**Problem.** A hydrogen-loaded oxide film, 50 nm thick, is heated in vacuum at 1 K/s and releases its hydrogen in a peak at 600 K. Thicker films of the same material peak higher. This is commonly taken as the signature of diffusion control. The data sheet gives peak temperatures from a first-order model with round parameters, not fitted to a real oxide; for diffusion, only the slowest mode is kept.

(a) What does the shift establish?
(b) Find the rate-limiting step without knowing the activation energy.

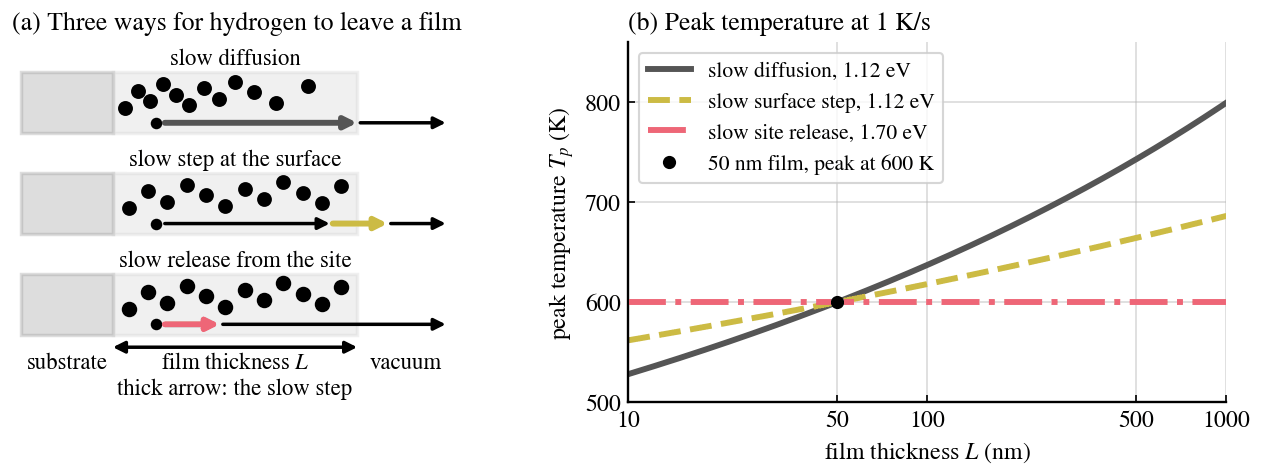

**Solution.**

**(a)** Only the horizontal line is excluded. The dashed curve also climbs, although diffusion is fast there: a thicker film holds more hydrogen per unit of surface, so the surface step takes longer to empty it.

Does the size of the shift decide? Write the effective prefactor as $\nu\propto L^{-n}$, with $n=2$ for diffusion and $n=1$ for the surface step. The peak condition at heating rate $\beta$,

$$\frac{E}{kT_p^2}=\frac{\nu}{\beta}\,e^{-E/kT_p},$$

gives on differentiation

$$\frac{dT_p}{d\ln L}=\frac{n\,T_p}{x+2},\qquad x=\frac{E}{kT_p}.$$

At the black dot $kT_p=0.0517$ eV, so the solid curve has $x=1.12/0.0517=21.7$ and a slope of $1200/23.7=51$ K per factor $e$ in thickness. A surface step has the same slope if $x+2=11.85$, that is, $x=9.85$ and $E=0.51$ eV. The dashed curve is shallower than the solid one because both were drawn with the same energy. With $E$ unknown, even a steep shift does not identify diffusion.

**(b)** Vary the heating rate as well. For a given energy, $T_p$ depends only on $\nu/\beta$, so thickening the film by a factor $f$ acts exactly like heating the original film $f^n$ times faster.

For $n=1$ the two factors are equal. The dashed curve therefore also shows how the 50 nm film responds to heating rate at 1.12 eV, whichever of the two steps is slow: its point at 500 nm is the 50 nm film heated at 10 K/s, with a peak near 665 K.

Now suppose diffusion is the slow step. From that point, move left at constant temperature to the solid curve and read the thickness below the crossing. Divide it by 50 nm and square the ratio: the result is the tenfold change in heating rate. In general, for a thickness factor $f$ and a heating-rate factor $g$ that produce the same peak temperature,

$$n=\frac{\ln g}{\ln f}.$$

No energy or prefactor enters, provided that neither the material's kinetics nor its initial hydrogen concentration changes with thickness.

**Answer.** The shift rules out direct site release without return. Diffusion is distinguished from a first-order surface step by matching a thickness shift to a heating-rate shift.